THE LINE UNDER COMMENT

A grain boundary obeys P = v/M + aCv/(1 + b²v²). Its velocity v is a multivalued function of the driving pressure P over a range of P if and only if aCM > 8. At aCM = 8 this range has shrunk to a single pressure, and the boundary then moves at the inflection of the curve, bv = √3.

[1] Beside "a grain boundary obeys": symbols and premises

P is the free energy released per unit volume swept by the boundary, so its unit is J/m³ = Pa. The velocity v is positive when the boundary moves in the direction that releases this energy. M is the mobility of the solute-free boundary, defined by v = MP at C = 0. C is the atomic fraction of solute in the grain ahead of the boundary. The constant a then has the unit Pa·s/m, and b has the unit s/m.

Four premises carry the derivation. The temperature is fixed. The constants M, a and b are positive and depend neither on v nor on C. The solute profile is the steady one for the momentary velocity, so that P and v are linked by the stated law. The intrinsic drag v/M and the solute drag aCv/(1 + b²v²) add.

[2] Beside "aCM": why one number decides

Multiply the law by bM and define

x = bv,  p = bMP,  κ = aCM.

All three are dimensionless, and the law becomes

p = x + κ f(x),  f(x) = x/(1 + x²).

The scale factors b and bM are positive constants. They stretch the axes of the curve without changing the number of its intersections with a line of constant pressure. That number therefore depends on κ and p alone. In particular, b does not enter the criterion. It sets the velocity scale 1/b and the pressure scale 1/(bM).

[3] Beside "multivalued": which solutions count

Write the law as p = x[1 + κ/(1 + x²)]. The bracket is positive for every real x, so p and x have the same sign. At p > 0 every real solution is a forward velocity, and none has to be discarded.

Multiplication by 1 + x² gives

x³ − px² + (1 + κ)x − p = 0.

A cubic has at most three real roots, so a given pressure admits at most three steady velocities. It admits at least one, because p(x) is continuous, starts from p(0) = 0 and grows without bound.

[4] Beside the maximum of the solute drag: this is not yet breakaway

The first derivative of f is

f′(x) = [(1 + x²) − 2x²]/(1 + x²)² = (1 − x²)/(1 + x²)².

The solute drag thus peaks at x = 1, where f = 1/2. Its height is aC/(2b) in units of pressure. The slope of the total curve at this point is

p′(1) = 1 + κ f′(1) = 1.

The total resistance is still rising there, whatever the value of κ. A peak in the solute term exists for every C > 0, whereas a peak in the total requires that the solute term fall faster than the intrinsic term rises. The condition for a falling total is

κ(x² − 1)/(1 + x²)² > 1 for some x.

[5] Beside "the inflection": where the solute drag falls fastest

Differentiate f′ by the quotient rule and cancel one factor 1 + x²:

f″(x) = [−2x(1 + x²) − 4x(1 − x²)]/(1 + x²)³ = 2x(x² − 3)/(1 + x²)³.

For x > 0 this is negative below √3 and positive above it. Hence f′ falls from f′(0) = 1 to its minimum at x = √3 and rises from there towards zero. The minimum value is

f′(√3) = (1 − 3)/(1 + 3)² = −1/8.

The intrinsic term x is linear and has no second derivative, so p″ = κf″. The inflection of the total curve at positive velocity therefore lies at bv = √3 for every κ > 0. What distinguishes the threshold is the slope at this inflection, which vanishes there.

[6] Beside "if and only if": both directions

Comment [5] gives a lower bound on the slope of the total curve:

p′(x) = 1 + κf′(x) ≥ 1 − κ/8,

with equality for x > 0 at x = √3. Three cases follow.

Case κ < 8. The slope is positive everywhere. The curve p(x) is strictly increasing, and each pressure has one velocity.

Case κ = 8. Put s = x². The slope is

p′ = [(1 + s)² − 8(s − 1)]/(1 + s)² = (s − 3)²/(1 + s)².

It vanishes at the single point s = 3 and is positive elsewhere. A continuous function with such a slope is still strictly increasing, so each pressure still has one velocity. This is why the inequality in the criterion is strict.

Case κ > 8. The slope at √3 is negative, while p′(0) = 1 + κ and p′(∞) = 1 are positive. Since f′ falls up to √3 and rises after it, p′ changes sign once on each side of √3. Call these points x₁ < √3 < x₂. The curve rises to a maximum p₁ at x₁, falls to a minimum p₂ at x₂, and rises again without bound. Every p with p₂ < p < p₁ is met three times. At p₁ and at p₂ there are two distinct solutions, and at any other positive p there is one.

This proves the criterion in both directions.

The three cases of this proof appear below as curves of p against x, for κ = 4, κ = 8 and κ = 20. The first rises throughout, the second is level only at x = √3, and the third falls between its two turning points. The line p = 10 meets the third curve three times and each of the others once.

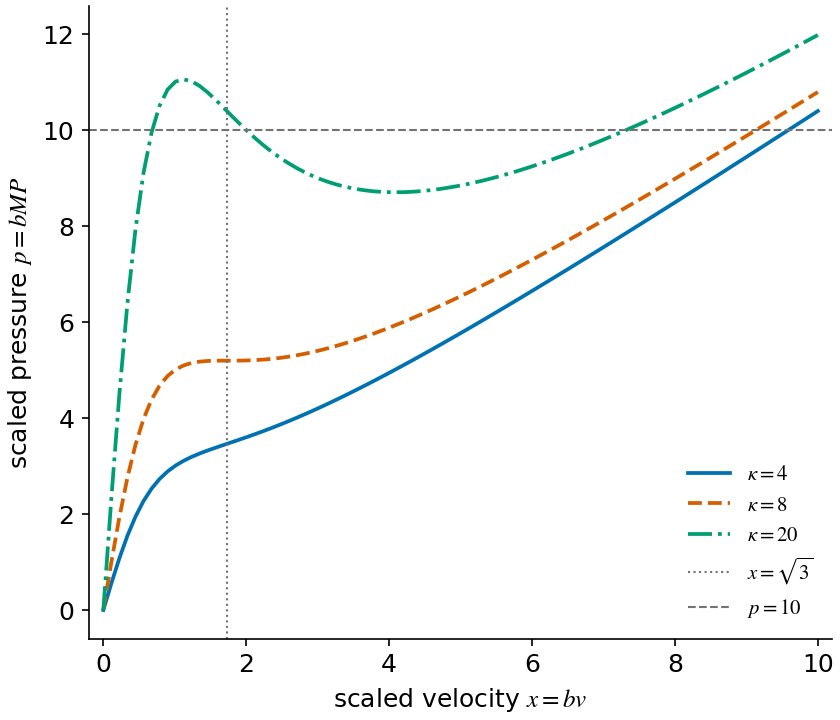

[7] Beside "a single pressure": the threshold point

At κ = 8 and x = √3,

p = √3 + 8√3/4 = 3√3.

In units of the original law, v = √3/b and P = 3√3/(bM). The intrinsic drag carries √3 of the total 3√3 and the solute drag carries 2√3, a division of one third to two thirds.

Subtracting the threshold pressure from the curve gives a perfect cube:

p − 3√3 = (x³ − 3√3x² + 9x − 3√3)/(1 + x²) = (x − √3)³/(1 + x²).

The three roots of the cubic in [3] coincide here. Close to this point the denominator tends to 4, so x − √3 tends to the cube root of 4(p − 3√3). The velocity is single-valued, but dv/dP is infinite at the threshold pressure.

[8] Beside "a range of P": where the range begins and ends

For κ > 8 the ends of the range are the points with p′ = 0, that is (1 + x²)² = κ(x² − 1). Such points need x > 1. Put u = x² − 1 > 0. Then

κ = (u + 2)²/u = u + 4 + 4/u.

This gives a second proof of the threshold. Since u + 4/u − 4 = (u − 2)²/u ≥ 0, no turning point exists for κ < 8, and at κ = 8 the sole candidate is u = 2, which is x = √3.

For κ > 8 the equation u² − (κ − 4)u + 4 = 0 has two positive roots,

u₁,₂ = [κ − 4 ∓ √(κ(κ − 8))]/2,

with u₁ + u₂ = κ − 4 and u₁u₂ = 4. The upper sign belongs to u₁. The velocities at the turning points are v₁,₂ = √(1 + u₁,₂)/b.

For the pressures, insert κ = (u + 2)²/u into the law, with 1 + x² = u + 2:

p = x[1 + (u + 2)/u] = 2x(u + 1)/u = 2x³/(x² − 1).

This formula holds at the turning points and not along the whole curve, because κ was eliminated by the condition p′ = 0.

[9] Beside the same range: its ends in terms of κ

Square the last result and expand:

p² = 4(u + 1)³/u² = 4u + 12 + 12/u + 4/u².

Use 1/u₁ = u₂/4 and 1/u₂ = u₁/4:

p₁² = 4u₁ + 12 + 3u₂ + u₂²/4,
p₂² = 4u₂ + 12 + 3u₁ + u₁²/4.

Their sum follows from u₁² + u₂² = (κ − 4)² − 8:

p₁² + p₂² = 7(κ − 4) + 24 + [(κ − 4)² − 8]/4 = (κ² + 20κ − 8)/4.

Their difference is

p₁² − p₂² = (u₂ − u₁)[(u₁ + u₂)/4 − 1] = (κ − 8)√(κ(κ − 8))/4.

Half the sum plus or minus half the difference gives

p₁,₂² = [κ² + 20κ − 8 ± (κ − 8)√(κ(κ − 8))]/8.

The upper sign belongs to p₁. The pressures themselves are P₁,₂ = p₁,₂/(bM).

The width of the range near threshold follows on division of the difference of squares by p₁ + p₂. As κ tends to 8 from above, p₁ + p₂ tends to 6√3 and √κ tends to 2√2. Therefore

(p₁ − p₂)/(κ − 8)^(3/2) → 2√2/(24√3) = 1/(6√6).

The range opens with the power 3/2 of the excess over the threshold, so its width starts with zero slope in κ.

[10] Beside "breakaway": from three solutions to a jump

The steady law lists the possible velocities but does not select among them. A selection needs a premise on motion out of balance. Let the boundary have a constant effective inertia m > 0 per unit area, and let the drag follow the steady law at each instant:

m dv/dt = P − [v/M + aCv/(1 + b²v²)].

Inside the range, call the three roots slow, middle and fast. The right-hand side is positive below the slow root, negative between slow and middle, positive between middle and fast, and negative above the fast root. A boundary that starts below the middle velocity therefore settles at the slow root. One that starts above it settles at the fast root. The middle root is unstable and separates the two outcomes.

Now raise P slowly from zero. The boundary follows the slow branch until P reaches P₁. Beyond P₁ one root remains, on the fast branch, and dv/dt is positive at every lower velocity. The boundary breaks away from the slow branch and accelerates to the fast one. When P is lowered slowly, the fast branch persists until P₂, and the boundary then falls back.

The velocity after the jump needs no new root search. At p = p₁ the cubic in [3] has the double root x₁ and one further root x₃. The product of its roots equals p₁, so x₁²x₃ = p₁ = 2x₁³/u₁, and

x₃ = 2x₁/u₁.

The velocity is multiplied by 2/u₁ at breakaway. This factor exceeds one because u₁u₂ = 4 and u₁ < u₂ require u₁ < 2. The same argument at p₂ gives the factor 2/u₂, which is below one, for the fall back.

[11] Beside "C": the criterion as a solute content

With M and a independent of C, the condition aCM > 8 reads

C > C* = 8/(aM).

Below C* the velocity varies continuously with pressure. Above C* the boundary can break away. More solute raises the pressure needed for breakaway: at a fixed velocity, p increases with κ, so the maximum over x < √3 increases as well.

[12] Beside "P": the driving pressure in a fine-grained plate

Take a large grain that grows into a matrix of fine grains. Its front is flat, keeps its energy per area, and leaves crystal without boundaries behind it. The matrix boundaries have the energy γ per area and the area S per volume, and the matrix does not coarsen while the front passes. Each swept unit volume releases γS, so P = γS.

S follows from the mean linear intercept L, the mean distance between boundaries along random straight lines. A boundary element whose normal makes the angle θ with such a line presents the fraction |cos θ| of its area to it. For isotropic directions the mean of |cos θ| is

∫₀^(π/2) cos θ sin θ dθ = 1/2.

The number of crossings per length is thus S/2. It equals 1/L, so S = 2/L and

P = 2γ/L.

A finer matrix drives the front harder.

[13] Beside the whole line: a dilute Cu–Ag plate

Consider a model of a copper plate with 0.1 atomic percent Ag and a matrix intercept L = 120 nm. The assumed parameters, all at one fixed temperature, are M = 1 nm/(s·MPa), a = 20 GPa·s/nm, b = 1 s/nm and γ = 0.6 J/m². The results below are those of this model.

The deciding number is

κ = aCM = 20.

It exceeds 8, so the velocity is multivalued over a range of pressure. The critical solute content is C* = 8/(aM) = 0.0400 atomic percent, which lies below the content of the plate.

The turning points follow from [8] and [9]:

End of the slow branch: v₁ = 1.12 nm/s at P₁ = 11.1 MPa.
End of the fast branch: v₂ = 4.09 nm/s at P₂ = 8.70 MPa.

The matrix supplies P = 2γ/L = 10 MPa, which lies between P₂ and P₁. The cubic in [3] then gives three steady velocities:

slow: 0.683 nm/s,
middle: 2 nm/s,
fast: 7.32 nm/s.

Without solute the same pressure would give MP = 10 nm/s. By [10], a front that starts below the middle velocity settles at the slow value, and one that starts above it settles at the fast value.

Expressed as matrix intercepts, the two ends of the range are 2γ/P₁ = 109 nm and 2γ/P₂ = 138 nm. In a matrix finer than the first value the front has the fast branch alone. In a matrix coarser than the second it has the slow branch alone. If a slow front passes gradually into finer matrix, it breaks away at the first value, and its velocity rises from 1.12 nm/s to 8.82 nm/s.